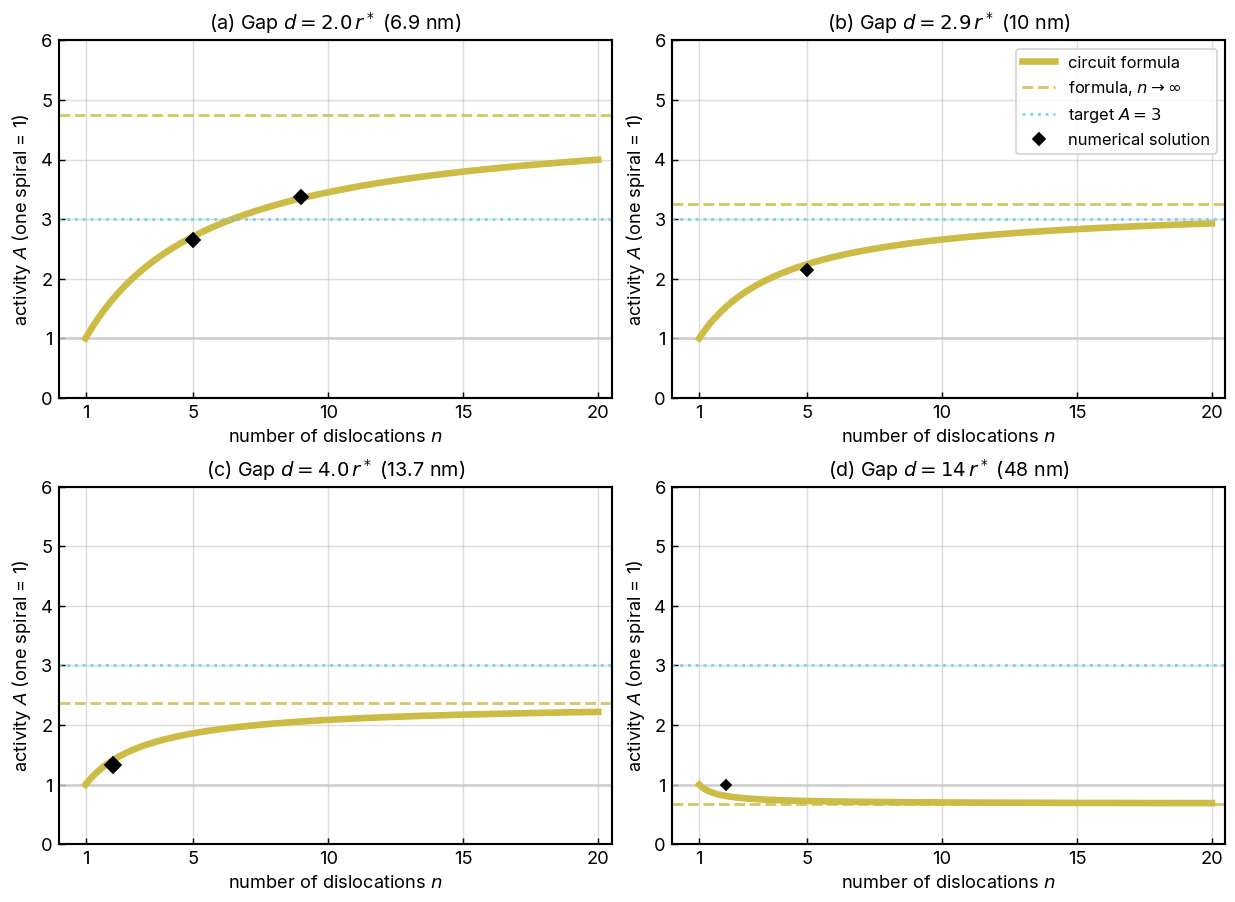

You want a hillock on a crystal to grow three times as fast as one built by a single spiral step. The spirals start at like-sign dislocations in a straight, evenly spaced row. On this crystal, atoms wander only about 2 nm before evaporating, far less than the distance between steps, so neighbouring steps don't compete for them. Strain is taken as negligible. Should the gap be 6.9 nm or 10 nm?

**Gap 6.9 nm.** In panel (a), find where the solid curve crosses the dotted target and round up to a whole dislocation. Subtract one, multiply by 6.9 nm, and you have a row just over 40 nm long.

**Gap 10 nm.** In panel (b) the crossing lies beyond the right-hand edge, but the dashed ceiling $C$ lets you calculate it. Each extra dislocation adds a step, but also lengthens the path that every step must travel around the row. The solid curve expresses this as

$$A=\frac{n}{1+(n-1)/C}.$$

Setting $A=3$ gives

$$n=\frac{3(C-1)}{C-3}.$$

I read $C=3.25\pm0.05$, so $n=6.75/0.25=27$. The ends of the reading range give 33 and 23. The row is therefore about 260 nm long, somewhere between 220 and 320 nm. An error of under 2% in $C$ has become one of about 20% in $n$, because the denominator is the narrow strip between the dashed and dotted lines.

That strip also makes the design fragile. The diamond in (b), a numerical solution of the step motion, sits about 0.1 below the curve. If the same shortfall persisted in long rows, the formula would have to reach 3.1, which takes about 47 dislocations.

**Choose the 6.9 nm gap**, and use nine dislocations rather than the bare minimum: the diamond there lies more than 10% above the target, while the numerical solution is uncertain by only a few percent. The lengths assume a critical radius $r^*$, the radius at which a curved step stops advancing, of 3.4 nm. If yours differs, keep the gap at $2.0\,r^*$.